Dear colleague,

**The first calculation below is wrong**, and I mark its false lines as they come. It sets out to bound from below the Coulomb energy of the oxygen ions in a white dwarf, and to find how far the body-centred cubic (bcc) crystal lies above that bound. It goes astray by using Newton's theorem as an equality for charged balls that overlap.

## The model

Take $N$ point ions of charge $Ze$ at distinct positions $\mathbf x_i$ in a bounded region $\Lambda$ of volume $N/n$. Treat the electrons as a rigid, uniform background of charge density $-Zen$ filling $\Lambda$, so that the whole is neutral. In SI units, define

$$q^2=\frac{Z^2e^2}{4\pi\varepsilon_0},\qquad \frac{4\pi}{3}na^3=1,$$

where $a$ is the ion-sphere radius. With $r_{ij}=|\mathbf x_i-\mathbf x_j|$, the Coulomb energy $E$ is given by

$$\frac{E}{q^2}=\sum_{i<j}\frac1{r_{ij}}-n\sum_i\int_\Lambda\frac{d^3y}{|\mathbf y-\mathbf x_i|}+U,\qquad U=\frac{n^2}{2}\int_\Lambda\int_\Lambda\frac{d^3y\,d^3y'}{|\mathbf y-\mathbf y'|}. \tag{1}$$

Reversing all charges leaves (1) unchanged, so $Z=1$ describes electrons in jellium. I write $\epsilon=Ea/(Nq^2)$ for the energy per ion in units of $q^2/a$.

## The wrong attempt

Smear each ion uniformly over a ball of radius $R=sa$. By Newton's theorem, a ball of unit charge has the potential

$$\phi_R(r)=\frac{3R^2-r^2}{2R^3}\quad(r\le R),\qquad \phi_R(r)=\frac1r\quad(r\ge R).$$

Its self-energy, half the average of $\phi_R$ over the ball, is $3/(5R)$.

Let $\rho$ be the density of the balls minus that of the background, and let $\Phi$ be its potential. The Coulomb form of $\rho$ is non-negative, because it is a field energy:

$$D=\frac12\iint\frac{\rho(\mathbf y)\rho(\mathbf y')}{|\mathbf y-\mathbf y'|}\,d^3y\,d^3y'=\frac1{8\pi}\int|\nabla\Phi|^2\,d^3y\ge0.$$

Call $w(r)$ the interaction of two unit balls whose centres are a distance $r$ apart. Expanding $D$ gives

$$D=\sum_{i<j}w(r_{ij})+\frac{3N}{5R}-n\sum_i\int_\Lambda\phi_R(|\mathbf y-\mathbf x_i|)\,d^3y+U. \tag{2}$$

Smearing weakens the attraction to the background by

$$B=n\sum_i\int_\Lambda\left[\frac1{|\mathbf y-\mathbf x_i|}-\phi_R(|\mathbf y-\mathbf x_i|)\right]d^3y.$$

The bracket vanishes outside the ball, and at a distance $r<R$ from its centre it equals $(R-r)^2(2R+r)/(2R^3r)\ge0$. Extending each integral to the whole ball therefore gives

$$B\le Nn\int_0^R4\pi r^2\left[\frac1r-\phi_R(r)\right]dr=\frac{2\pi}{5}NnR^2, \tag{3}$$

with equality when all the balls lie inside $\Lambda$.

Now comes the false step: "a ball acts like a point charge at its centre, so two balls interact like two points",

$$w(r)=\frac1r\quad\text{for every }r.\qquad\textbf{(wrong)} \tag{4}$$

The pair sums then cancel between (1) and (2), leaving

$$\frac{E}{q^2}=D-\frac{3N}{5R}-B.\qquad\textbf{(wrong)} \tag{5}$$

Dropping $D$ and using (3) gives $\epsilon\ge-3/(5s)-3s^2/10$, which at $s=1$ reads $\epsilon\ge-9/10$. Equation (5) also claims that the distance of a crystal from this bound is the field energy of its smeared charge, which we can compute.

Build $\Lambda$ from Wigner–Seitz cells with one ion at the centre of each, and let it grow at fixed shape. The fraction of balls that cross the boundary tends to zero, so (3) becomes an equality per ion. The density $\rho$ is a sum of identical units, a ball minus a cell, each neutral and without dipole moment, so long wavelengths contribute nothing to $D/N$ in the limit. The Fourier transform of a cell vanishes at each nonzero reciprocal lattice vector $\mathbf G$, and hence

$$\delta(s)\equiv\lim_{N\to\infty}\frac{aD}{N}=\frac32\sum_{\mathbf G\ne0}\frac{f(GR)^2}{(Ga)^2},\qquad f(u)=\frac{3(\sin u-u\cos u)}{u^3}, \tag{6}$$

where $f$ is the form factor of a ball. The attempt thus predicts

$$\epsilon_{\rm wrong}(s)=\delta(s)-\frac3{5s}-\frac{3s^2}{10}.\qquad\textbf{(wrong)} \tag{7}$$

The bcc lattice has cube side $b=(8\pi/3)^{1/3}a$ and $\mathbf G=(2\pi/b)(k_1,k_2,k_3)$, with integers of even sum. Summing over $|k_1|,|k_2|,|k_3|\le13$ at $s=1$ gives $\delta$ = 0.0028. The **wrong answer** is a bcc energy of -0.8972 in units of $q^2/a$, with the bound 0.31 percent below it.

## The symptom

The radius $R$ does not occur in (1), so a correct expression for the energy cannot depend on it. Here is (7) for one and the same crystal at four radii:

| $s=R/a$ | $\delta(s)$ | $\epsilon_{\rm wrong}(s)$ |
|---|---|---|
| 0.8 | 0.0461 | -0.8959 |
| 1.0 | 0.0028 | -0.8972 |
| 1.2 | 0.0062 | -0.9258 |
| 1.4 | 0.0067 | -1.0099 |

The energy drifts, and the last two entries fall below $-9/10$, the bound that the attempt itself has just produced. The drift has no floor. Since $|f(u)|\le3(1+u)/u^3$, the sum (6) tends to zero as $s$ grows, and the term $-3s^2/10$ carries (7) to minus infinity.

You can also see the trouble without any lattice sum. Move two ions towards each other at fixed $R$. The energy (1) diverges, whereas the right side of (5) stays finite, because the smeared density is bounded. The short-range repulsion of the ions has been lost.

## The faulty line

The fault is in (4). To reach $w=1/r$ we need Newton's theorem twice: first to replace one ball by a point, then to replace the other. The first replacement holds if all the charge of the second ball lies outside the first, which requires $r\ge2R$. At shorter distances (4) is unsupported, and for $r<2R/3$ it is plainly impossible, since $w$ is an average of $\phi_R$ and cannot exceed its maximum $3/(2R)$.

In the bcc crystal the nearest neighbours are at $d=\sqrt3\,b/2$, which is 1.759 $a$. Their balls overlap once $s$ exceeds 0.879. The first row of the table satisfies the condition of Newton's theorem; the other three, including the radius $R=a$ used for the answer, violate it.

## The mended derivation

Put $x=r/R$ and define the defect $h$ of Newton's equality by

$$w(r)=\frac1r-\frac{h(x)}{R},\qquad h(x)=0\quad(x\ge2).$$

Since $w$ is the potential of one ball averaged over the other, Poisson's equation gives $\nabla^2w=-4\pi V_{\cap}/V^2$. Here $V$ is the volume of a ball and $V_\cap$ is the volume the two share. Adding two spherical caps gives $V_\cap/V=1-3x/4+x^3/16$ for $x\le2$, so for $0<x\le2$

$$\frac{d^2}{dx^2}\,[x\,h(x)]=3x\left(1-\frac{3x}{4}+\frac{x^3}{16}\right).$$

The source is continuous, so $w$ and its slope are continuous at contact, and $xh$ and its derivative both vanish at $x=2$. Two integrations yield

$$h(x)=\frac1x-\frac65+\frac{x^2}{2}-\frac{3x^3}{16}+\frac{x^5}{160}=\frac{(2-x)^4(x^2+8x+10)}{160\,x}. \tag{8}$$

At zero separation this gives $w(0)=6/(5R)$, twice the self-energy, as two coincident balls require. The factored form shows that $h>0$ for $0<x<2$. The correct replacement for (4) is therefore the inequality $w(r)\le1/r$: overlapping balls repel with less energy than points.

Subtracting (2) from (1) now gives the identity

$$\frac{E}{q^2}=D+\Omega-\frac{3N}{5R}-B,\qquad \Omega=\frac1R\sum_{i<j}h\!\left(\frac{r_{ij}}{R}\right)\ge0. \tag{9}$$

Both $D$ and $\Omega$ are non-negative, and $B$ obeys (3). For every $R>0$, then,

$$\frac EN\ge-\frac35\,\frac{q^2}{R}-\frac{2\pi}{5}\,nq^2R^2.$$

In units of $q^2/a$ the right side is

$$-\frac3{5s}-\frac{3s^2}{10}=-\frac9{10}-\frac{3(s-1)^2(s+2)}{10\,s},$$

which is largest at $s=1$. This is the **Lieb–Narnhofer bound**,

$$\boxed{\;\frac EN\ge-\frac9{10}\,\frac{q^2}{a}\;} \tag{10}$$

for any number and any configuration of point charges in the rigid, uniform background of (1).

The attempt reached this same inequality because the term it lost has the favourable sign: discarding $\Omega$ is legitimate in a lower bound. What it got wrong is the energy, which (5) underestimates by $q^2\Omega$. That term also restores the missing repulsion, since $h(x)/R$ behaves as $1/r$ when two ions meet.

For a crystal with lattice vectors $\mathbf L$, the lost term per ion, in units of $q^2/a$, is

$$\omega(s)=\frac1{2s}\sum_{\mathbf L\ne0}h\!\left(\frac{L}{sa}\right). \tag{11}$$

For the four radii above, the bcc sum ends after the eight neighbours at $d$ and the six at $b$, because the next shell, at $\sqrt2\,b$, lies beyond $2R$. Adding it removes the drift:

| $s$ | $\epsilon_{\rm wrong}(s)$ | $\omega(s)$ | $\epsilon_{\rm wrong}+\omega$ |
|---|---|---|---|
| 0.8 | -0.8959 | 0 | -0.8959 |
| 1.0 | -0.8972 | 0.0013 | -0.8959 |
| 1.2 | -0.9258 | 0.0298 | -0.8959 |
| 1.4 | -1.0099 | 0.1139 | -0.8959 |

An independent check is Ewald's formula for a lattice with one ion per primitive cell in a neutralising background. With splitting length $a$ it reads

$$\epsilon=\frac12\sum_{\mathbf L\ne0}\frac{\operatorname{erfc}(L/a)}{L/a}+\frac32\sum_{\mathbf G\ne0}\frac{e^{-(Ga)^2/4}}{(Ga)^2}-\frac1{\sqrt\pi}-\frac38. \tag{12}$$

It gives $\epsilon_{\rm bcc}$ = -0.895929; with (6) truncated as stated, all four mended entries agree with it within a relative tolerance of 3 × 10⁻⁵. The bound (10) thus lies 0.45 percent below the bcc energy, against the 0.31 percent of the attempt.

At what radius does the attempt begin to fail? Plotted against $s$ for the same bcc crystal, the wrong energy (7) and the mended one coincide until neighbouring balls touch at $s$ = 0.879; beyond that, the mended energy stays at -0.8959 while (7) falls away and soon crosses $-9/10$. Both remain above the lower bound $-3/(5s)-3s^2/10$, whose maximum at $s=1$ is (10).

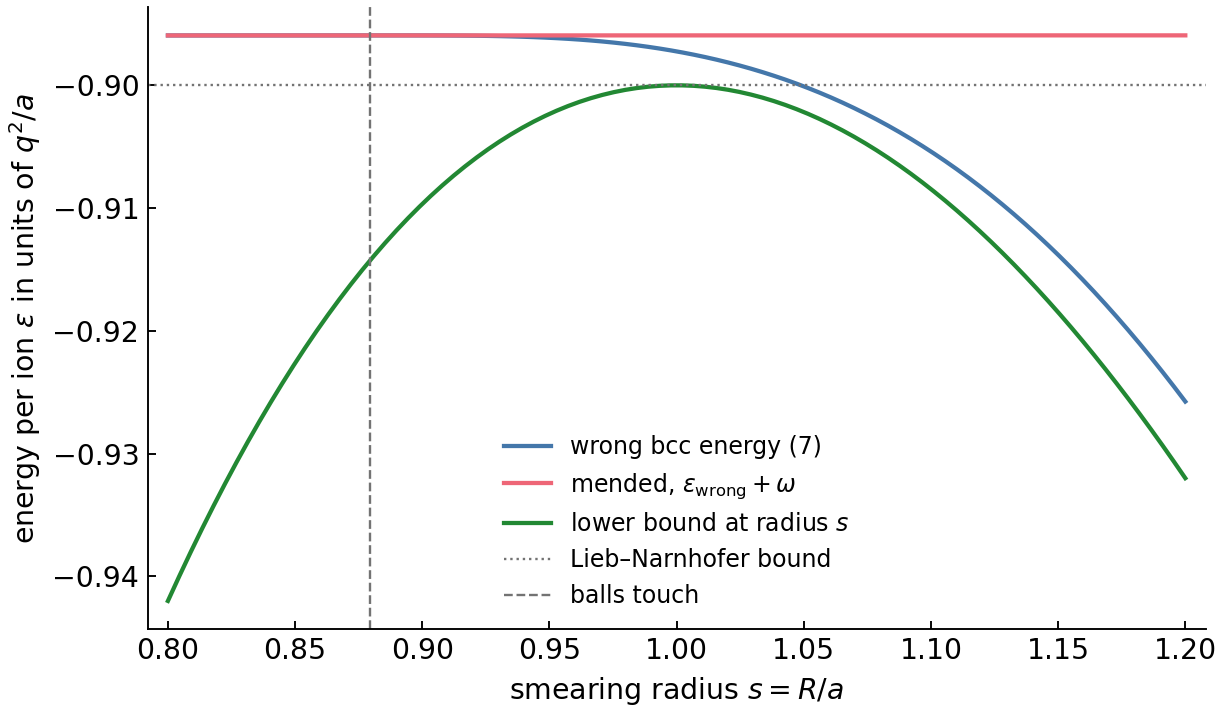

## The size of the error in the oxygen plasma

For a model white-dwarf interior, take fully stripped oxygen with $Z$ = 8 and ion mass 16 amu, at an assumed mass density of 10⁹ kg/m³ and an assumed temperature $T$ of 3 × 10⁶ K. With $n$ equal to the mass density divided by the ion mass, $a$ is 1.85 pm and $q^2/a$ is 49.8 keV. The thermal energy $k_BT$ is 259 eV, so the coupling parameter $\Gamma=q^2/(ak_BT)$ is 193.

The bound (10) is then −44.81 keV per ion, and the static bcc crystal has −44.60 keV per ion. In the large-system limit, no rearrangement of the ions can lower the Coulomb energy below that of bcc by more than 203 eV per ion. Since (10) holds configuration by configuration, it also holds for a thermal average: $\langle E\rangle/(Nk_BT)\ge-9\Gamma/10$, which here is −173.

At $R=a$ the six second neighbours lie beyond $2R$, so the error for bcc is $\omega(1)=4h(d/a)$ = 0.00131. The attempt puts the crystal too low by 65.0 eV per ion, or 0.25 $k_BT$. That is 0.15 percent of the magnitude of the Coulomb energy, but 32 percent of the distance between crystal and bound.

The error does not cancel when you compare structures. The face-centred cubic (fcc) lattice has cube side $(16\pi/3)^{1/3}a$, and (12) gives $\epsilon_{\rm fcc}$ = -0.895874. Its twelve nearest neighbours, at 1.809 $a$, make up the whole of (11) at $s=1$ and give $\omega(1)$ = 7.59 × 10⁻⁴. The static fcc crystal lies 2.8 eV per ion above bcc. Omitting each lattice's $\omega(1)$ turns this into 30 eV, too large by a factor of 11.

The error is larger still if the ions can come close together. Place them independently and uniformly in $\Lambda$, so that in a large system each has on average $4\pi nr^2\,dr$ partners in a shell of thickness $dr$. The mean lost term per ion is then

$$\langle\omega\rangle=\frac32\,s^2\int_0^2x^2h(x)\,dx=\frac{3s^2}{10}.$$

At $R=a$ this is one third of the magnitude of the bound itself. If you evaluated (5) on such uncorrelated configurations at our density, your mean energy would be too low by 14.9 keV per ion, or 58 $k_BT$; adding the overlap sum of (9) restores that amount.

Yours,

A colleague in theory